MATCHING CONDITIONS OF A TIGHT-BINDING HETEROCHAIN
Solution key, 30 marks

THE MODEL

A chain of spacing a has one orthonormal orbital per site. Sites n ≤ 0 belong to material A and sites n ≥ 1 to material B. The amplitudes ψ_n obey

E ψ_n = ε_n ψ_n − t_{n−1,n} ψ_{n−1} − t_{n,n+1} ψ_{n+1}.

All hoppings are positive: t_A on bonds inside A, t_B on bonds inside B, and t_AB on the junction bond between sites 0 and 1. The bulk on-site energies are e_A = V_A + 2t_A and e_B = V_B + 2t_B. Sites 0 and 1 carry the on-site energies e_A + δ_0 and e_B + δ_1, where δ_0 and δ_1 are the interface corrections.

A bulk plane wave exp(ikna) in material j has E = V_j + 2t_j(1 − cos ka). The band minimum is V_j, and the curvature at k = 0 gives

t_j = ħ²/(2 m_j a²).

Define r = t_A/t_B = m_B/m_A and take r ≠ 1.

The envelope F_A(n) equals ψ_n for n ≤ 0 and is continued to n = 1 by the bulk equation of A at site 0. The envelope F_B(n) equals ψ_n for n ≥ 1 and is continued to n = 0 by the bulk equation of B at site 1. Each envelope thus has a value at both ends of the junction bond. Its value and its difference there are

S_j = [F_j(0) + F_j(1)]/2,  D_j = F_j(1) − F_j(0).

For a fixed smooth envelope and a → 0, S_j tends to the value F_j at the bond midpoint and D_j/a to the slope F_j′. Continuity of a value or slope on the grid means continuity of S or D/a, with the stated mass factor. Matrices are written by rows, separated by semicolons.

QUESTIONS

(a) Derive the matching equations for general δ_0 and δ_1. [5]
(b) Set δ_0 = δ_1 = 0. Find when the transfer matrix from (S_A, D_A) to (S_B, D_B) is diagonal, and express the result through the masses. [6]
(c) Keep one site of each material between hard walls. Solve this chain in closed form and recover the matching equations from its states. [5]
(d) Evaluate the two-site chain for the geometric-mean and the harmonic-mean junction bond. [4]
(e) Find the on-site correction contained in the finite-difference BenDaniel–Duke grid, and its matching conditions. [5]
(f) Find every diagonal transfer matrix that the junction can have, and compare the small model with the general statement. [5]

For the numbers, use a model grid with assumed masses m_A = 0.06 m_e and m_B = 0.15 m_e, an assumed spacing a = 1 nm, and assumed band edges V_A = 0 and V_B = 0.2 eV. Here m_e is the free-electron mass.

SOLUTION (a)

The equation of the chain at site 0 is

E F_A(0) = (e_A + δ_0) F_A(0) − t_A F_A(−1) − t_AB F_B(1).

The bulk equation that defines F_A(1) is

E F_A(0) = e_A F_A(0) − t_A F_A(−1) − t_A F_A(1).

Subtracting the second from the first removes E and F_A(−1):

t_A F_A(1) = t_AB F_B(1) − δ_0 F_A(0).  (1)

The same subtraction at site 1 gives

t_B F_B(0) = t_AB F_A(0) − δ_1 F_B(1).  (2)

Solve (1) for F_B(1) and insert it into (2):

F_B(1) = [δ_0 F_A(0) + t_A F_A(1)]/t_AB,
F_B(0) = [(t_AB − δ_0 δ_1/t_AB) F_A(0) − (δ_1 t_A/t_AB) F_A(1)]/t_B.

The matrix taking (F_A(0), F_A(1)) to (F_B(0), F_B(1)) has determinant t_A/t_B, because the terms in δ_0 δ_1 cancel.

Current check. The particle current on a bond of strength t is (2t/ħ) Im[F(0)* F(1)]. A real 2×2 matrix multiplies Im[F(0)* F(1)] by its determinant. Hence t_B Im[F_B(0)* F_B(1)] = t_A Im[F_A(0)* F_A(1)], and the current is the same on both sides for any real δ_0 and δ_1.

SOLUTION (b)

With δ_0 = δ_1 = 0, equations (1) and (2) become

t_A F_A(1) = t_AB F_B(1),  t_AB F_A(0) = t_B F_B(0).  (3)

Each end of the bond therefore has its own scale factor:

F_B(0) = λ_0 F_A(0),  λ_0 = t_AB/t_B,
F_B(1) = λ_1 F_A(1),  λ_1 = t_A/t_AB.

Insert F_A(0) = S_A − D_A/2 and F_A(1) = S_A + D_A/2:

S_B = ½(λ_0 + λ_1) S_A + ¼(λ_1 − λ_0) D_A,
D_B = (λ_1 − λ_0) S_A + ½(λ_0 + λ_1) D_A.  (4)

Both off-diagonal entries contain the factor

λ_1 − λ_0 = (t_A t_B − t_AB²)/(t_AB t_B).

The matrix is diagonal if and only if

t_AB² = t_A t_B.  (5)

Then λ_0 = λ_1 = √(t_A/t_B) = √(m_B/m_A), so that

S_B/√m_B = S_A/√m_A,  D_B/√m_B = D_A/√m_A.

These are the grid forms of continuity of m^(−1/2) F and m^(−1/2) F′.

The rising line λ_0 and the falling curve λ_1 cross only once, at t_AB = √(t_A t_B) = 0.402 eV, where both scale factors equal √r = 1.58. They are plotted against the junction hopping t_AB for δ_0 = δ_1 = 0, with the model grid's m_A = 0.06 m_e, m_B = 0.15 m_e and a = 1 nm held fixed.

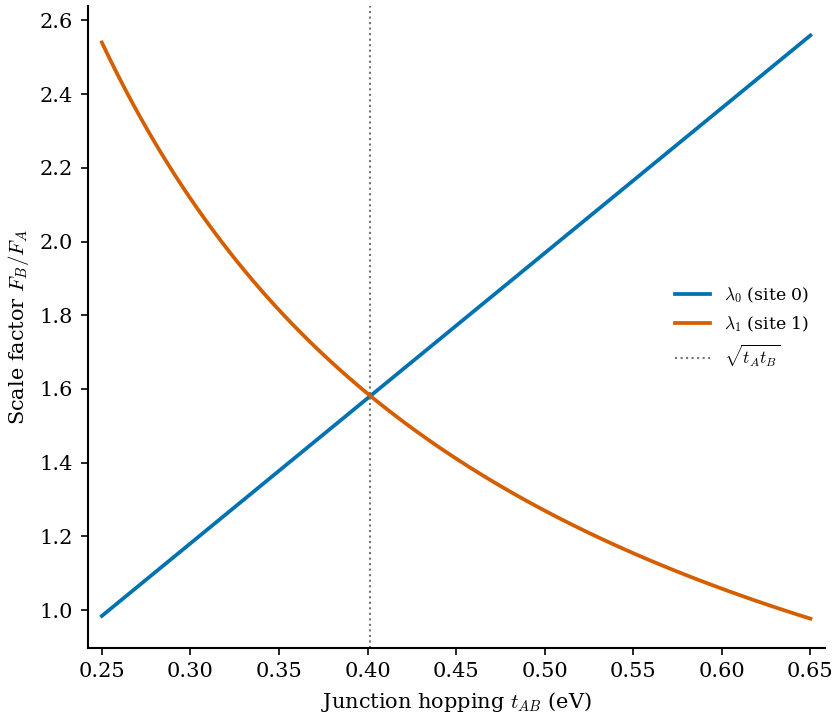

Reference point. Condition (5) does not depend on the choice of the midpoint. Take the linearly interpolated value S_s = (1 − s)F(0) + sF(1) at a fraction s of the bond. The coefficient of S_s in D_B is again λ_1 − λ_0. When (5) holds, the whole matrix is √r times the unit matrix, for every s.

Off the condition. In terms of the slope D/a, the lower-left entry of (4) becomes (λ_1 − λ_0)/a. A nonzero envelope value then adds a term to the slope on the B side. At fixed ratios of the hoppings this coefficient grows as 1/a when the grid is refined.

SOLUTION (c)

Keep sites 0 and 1, with hard walls ψ_{−1} = ψ_2 = 0. One site of each material is the least that contains both materials and the junction bond. For δ_0 = δ_1 = 0 the Hamiltonian is

H = [ e_A  −t_AB ; −t_AB  e_B ].

Its secular equation is

(e_A − E)(e_B − E) = t_AB²,  (6)

with the two roots

E_± = (e_A + e_B)/2 ± √{[(e_A − e_B)/2]² + t_AB²}.  (7)

The amplitude ψ_0 cannot vanish, since the equation at site 0 would then give ψ_1 = 0 as well. Set ψ_0 = 1. The equation at site 0 gives

ψ_1 = (e_A − E)/t_AB.

The continued envelope values follow from the bulk equations with F_A(−1) = 0 and F_B(2) = 0:

F_A(0) = 1,  F_A(1) = (e_A − E)/t_A,
F_B(1) = (e_A − E)/t_AB,  F_B(0) = (e_B − E)ψ_1/t_B = (e_B − E)(e_A − E)/(t_AB t_B).

The second and third values give t_A F_A(1) = t_AB F_B(1). The secular equation (6) turns the last value into F_B(0) = t_AB/t_B, which is t_B F_B(0) = t_AB F_A(0). Both equations (3) are recovered.

The two states also fix the transfer matrix completely. Since t_AB > 0, the energies E_− and E_+ differ, and so do the two values of F_A(1). The vectors (1, F_A(1)) of the two states are therefore linearly independent. Place them as columns in a matrix U, and the corresponding vectors (F_B(0), F_B(1)) as columns in a matrix W. The matrix W U⁻¹ is the transfer matrix between the end values, and by (3) it equals [ λ_0  0 ; 0  λ_1 ].

SOLUTION (d)

The masses and the spacing give t_A = 0.635 eV, t_B = 0.254 eV and r = 2.50. The bulk on-site energies are e_A = 1.27 eV and e_B = 0.708 eV.

Chain 1: geometric-mean bond, bulk on-site energies.
t_AB = √(t_A t_B) = 0.402 eV.

Lower state: E = 0.499 eV
F_A(0) = 1, F_A(1) = 1.21, F_B(0) = 1.58, F_B(1) = 1.92
S_B/S_A = 1.58, D_B/D_A = 1.58

Upper state: E = 1.48 eV
F_A(0) = 1, F_A(1) = −0.329, F_B(0) = 1.58, F_B(1) = −0.521
S_B/S_A = 1.58, D_B/D_A = 1.58

All four ratios equal √r = 1.58, as (5) requires.

Chain 2: harmonic-mean bond, bulk on-site energies.
t_AB = 2 t_A t_B/(t_A + t_B) = 0.363 eV.

Lower state: E = 0.530 eV
S_B/S_A = 1.60, D_B/D_A = 3.69

Upper state: E = 1.45 eV
S_B/S_A = 1.30, D_B/D_A = 1.50

The ratios differ between the two states, so no diagonal matrix can serve both. The matrix reconstructed from the states, in the variables (S, D), is

[ 1.59  0.0804 ; 0.321  1.59 ].

This agrees with (4). For the harmonic mean the difference of the scale factors has the closed form

λ_1 − λ_0 = (1 + r)/2 − 2r/(1 + r) = (r − 1)²/[2(1 + r)],

which is positive for r ≠ 1. The slope term of part (b) has the coefficient (λ_1 − λ_0)/a = 0.321 nm⁻¹.

SOLUTION (e)

The BenDaniel–Duke operator is −(ħ²/2) d/dx (1/m) d/dx + V. Taking the inner derivative on bonds and the outer one on sites gives

(Hψ)_n = V_n ψ_n + t_{n,n+1}(ψ_n − ψ_{n+1}) + t_{n−1,n}(ψ_n − ψ_{n−1}).

The on-site energy contains the hoppings of the two adjoining bonds. It is V_A + t_A + t_AB at site 0 and V_B + t_B + t_AB at site 1. Compared with the bulk values, the corrections are

δ_0 = t_AB − t_A,  δ_1 = t_AB − t_B.  (8)

Insert them into (1) and (2) and collect differences:

t_A D_A = t_AB [F_B(1) − F_A(0)] = t_B D_B.  (9)

Thus D/m is continuous for any junction bond. For the values, use S_B = F_B(1) − D_B/2 and S_A = F_A(0) + D_A/2. With (9) this gives

S_B − S_A = t_A D_A [1/t_AB − ½(1/t_A + 1/t_B)].  (10)

The bracket vanishes if and only if t_AB is the harmonic mean of t_A and t_B. Equivalently, the mass assigned to the junction bond by t_AB = ħ²/(2 m_AB a²) is m_AB = (m_A + m_B)/2. Then S and D/m are continuous, and the transfer matrix in (S, D) is [ 1  0 ; 0  r ].

Chain 3: harmonic-mean bond with the corrections (8).
δ_0 = −0.272 eV and δ_1 = 0.109 eV.

The two-site Hamiltonian keeps its form, with e_A + δ_0 and e_B + δ_1 on the diagonal. Formula (7) holds with these replacements. The envelopes are still continued with the bulk energies e_A and e_B.

Lower state: E = 0.533 eV
F_A(0) = 1, F_A(1) = 1.16, F_B(0) = 0.880, F_B(1) = 1.28
S_B/S_A = 1.00, D_B/D_A = 2.50

Upper state: E = 1.28 eV
F_A(0) = 1, F_A(1) = −0.0178, F_B(0) = 1.76, F_B(1) = −0.781
S_B/S_A = 1.00, D_B/D_A = 2.50

Chains 2 and 3 have the same hoppings. The on-site correction alone changes the non-diagonal matrix of chain 2 into the diagonal one of chain 3.

SOLUTION (f)

Demand S_B = p S_A and D_B = q D_A for all S_A and D_A. In (1), the coefficients of S_A and D_A give

t_A = p t_AB − δ_0,  t_A = q t_AB + δ_0.

In (2) they give

p t_B = t_AB − p δ_1,  q t_B = t_AB + q δ_1.

These four equations are equivalent to

pq = t_A/t_B = r,
t_AB = 2t_A/(p + q),
δ_0 = t_A (p − q)/(p + q),
δ_1 = −δ_0/r.  (11)

Since t_AB > 0 and pq > 0, both p and q are positive. As r ≠ 1, one can write p = r^(−α) and q = r^(1+α) with a single real number α.

This α is an operator-ordering exponent. Consider the kinetic operator ½ m^α p̂ m^β p̂ m^α with 2α + β = −1 and p̂ = −iħ d/dx. At a mass step with a finite potential, it requires continuity of m^α F and of m^β d(m^α F)/dx. For masses constant on each side, the second quantity is m^(−1−α) F′. The ratios across the step are then F_B/F_A = r^(−α) and F_B′/F_A′ = r^(1+α), which are p and q.

Two members of the family have appeared above:

α = −1/2 (Zhu–Kroemer): p = q = √r, t_AB = √(t_A t_B), δ_0 = δ_1 = 0.

α = 0 (BenDaniel–Duke): p = 1, q = r, t_AB = 2t_A t_B/(t_A + t_B), with δ_0 and δ_1 from (8).

By (11), δ_0 = 0 forces p = q and hence α = −1/2. Condition (5) therefore belongs to a junction with bulk on-site energies up to its last sites. With on-site corrections, diagonal matrices with other exponents become possible.

The reference point separates the cases as well. Move it from the midpoint to the fraction s of the bond. The matrix [ p  0 ; 0  q ] becomes

[ p  (s − ½)(q − p) ; 0  q ].

For p = q it stays diagonal at every s. For p ≠ q, which includes BenDaniel–Duke matching, it is diagonal at the midpoint s = ½ alone.

Comparison with the general statement. Equations (1) and (2) use the chain equations at sites 0 and 1 and the bulk continuation. The walls enter through F_A(−1) and F_B(2), which cancel in the subtraction. The two-site transfer matrix is therefore that of a chain of any length with the same junction.

A six-site chain, with three sites of each material between hard walls, confirms this. With the junction of chain 1, its eigenstate at E = 0.420 eV has S_B/S_A = 1.58 and D_B/D_A = 1.58. With the junction of chain 3, its eigenstate at E = 0.406 eV has S_B/S_A = 1.00 and D_B/D_A = 2.50. These are the pairs (√r, √r) and (1, r) of the two-site chains.

RESULT

With bulk on-site energies at the junction, t_A F_A(1) = t_AB F_B(1) and t_AB F_A(0) = t_B F_B(0). The transfer matrix of value and slope is diagonal if and only if t_AB² = t_A t_B, and then m^(−1/2) F and m^(−1/2) F′ are continuous. With the BenDaniel–Duke on-site correction and the harmonic-mean bond, F and F′/m are continuous at the bond midpoint.